Brownian noise-equivalent acceleration: response to four changes

QUESTION
A proof mass slides parallel to a fixed wall in a sealed package with nitrogen at 0.1 bar and 400 K. How does its Brownian noise-equivalent acceleration a_n respond if, each time from this starting state,
(1) the spring constant k is quadrupled;
(2) the mass m is doubled through plate thickness, with k and plate area A kept;
(3) the nitrogen pressure is doubled at 400 K;
(4) the sealed package is cooled to 300 K, with volume, gap d, m and k fixed?

RESULT USED
Premises: linear spring, classical thermal equilibrium at T, damping b independent of frequency. Densities are one-sided, per Hz.
- Displacement x relative to the frame, frame acceleration a, Brownian force F:
  m x″ + b x′ + k x = −m a + F, with S_F = 4 kB T b.
- With χ = 1/(k − mω² + iωb): F gives S_x = |χ|² S_F; a gives |mχ|² S_a.
- Equate the two; χ cancels at every ω, resonance included:
  a_n = √S_a = √(4 kB T b)/m = √(4 kB T ω₀/(m Q)),
  where ω₀ = √(k/m), Q = mω₀/b.
- Check on S_F: ∫₀^∞ S_x df = kB T/k, as equipartition demands.

GAS MODEL
Quasi-steady shear film in one gap; no other damping. Hard-sphere gas of number density n, molecular mass m_g = 28 amu, assumed diameter σ = 0.37 nm:
- λ = 1/(√2 π σ² n), v̄ = √(8 kB T/(π m_g)), η = n m_g v̄ λ/2.
- Slip length at both walls is assumed equal to λ. Plate speed v = (d + 2λ) × shear rate, hence b = ηA/(d + 2λ).

PREDICTION BY REASONING
(1) No change. b, m and T stay; ω₀ and Q both double, so ω₀/Q stays. In the limit ω → 0, where χ = 1/k, the displacement noise density √S_x = √S_F/k falls to one quarter, and so does the response m/k to acceleration.
(2) Down, to one half. b stays, so the force noise stays, while the inertial force per unit acceleration doubles.
(3) Up, but by less than √2. nλ is fixed, so η does not change. Only the slip term shrinks: 2λ → λ. Thus b grows by (d + 2λ)/(d + λ), which lies between 1 and 2, and a_n by the root of this.
(4) Down, more steeply than √T. Sealing fixes n, hence λ; η and b fall as √T. Then T b ∝ T^(3/2) and a_n ∝ T^(3/4).

CALCULATION
Assumed: m = 10⁻⁷ kg, A = 1 mm², d = 10 µm, ω₀/2π = 2000 Hz.
Start: λ = 0.908 µm, η = 2.10 × 10⁻⁵ Pa s, b = 1.78 × 10⁻⁶ kg/s, Q = 706.
a_n = 1.98 µm s⁻² Hz^(−1/2).

(1) Q → 1410; a_n(new)/a_n = 1.
(2) Q → 999; a_n(new)/a_n = 0.500. In the Q form, ω₀/Q halves and m doubles, so the root gives 1/2.
(3) λ → 0.454 µm; b grows by the factor 1.08; a_n(new)/a_n = 1.04, a rise of 4.08 %.
(4) The pressure drops to 0.0750 bar at fixed n; b changes by the factor 0.866; a_n(new)/a_n = (300/400)^(3/4) = 0.806, a fall of 19.4 %.

As the nitrogen pressure rises, a_n levels off towards its no-slip limit, so the doubling in (3), from 0.1 to 0.2 bar, lifts it only slightly. The curve shows a_n against pressure at 400 K, with m = 10⁻⁷ kg, A = 1 mm² and d = 10 µm held fixed.

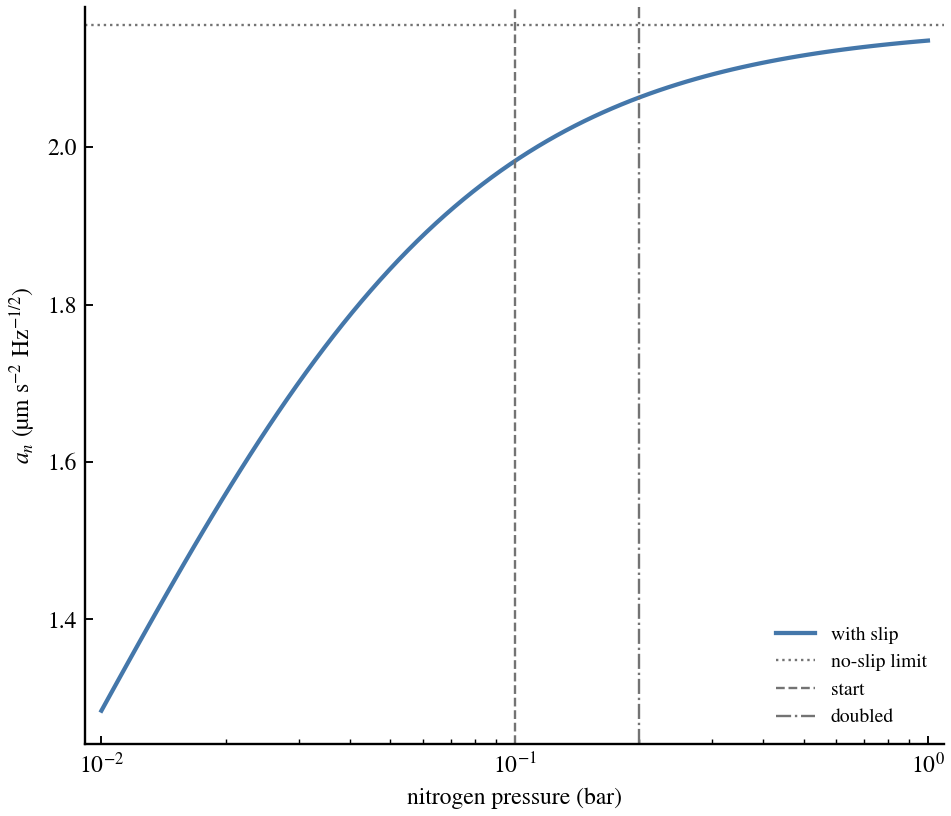

All four signs agree with the reasoning. The numbers belong to the model with its assumed parameters.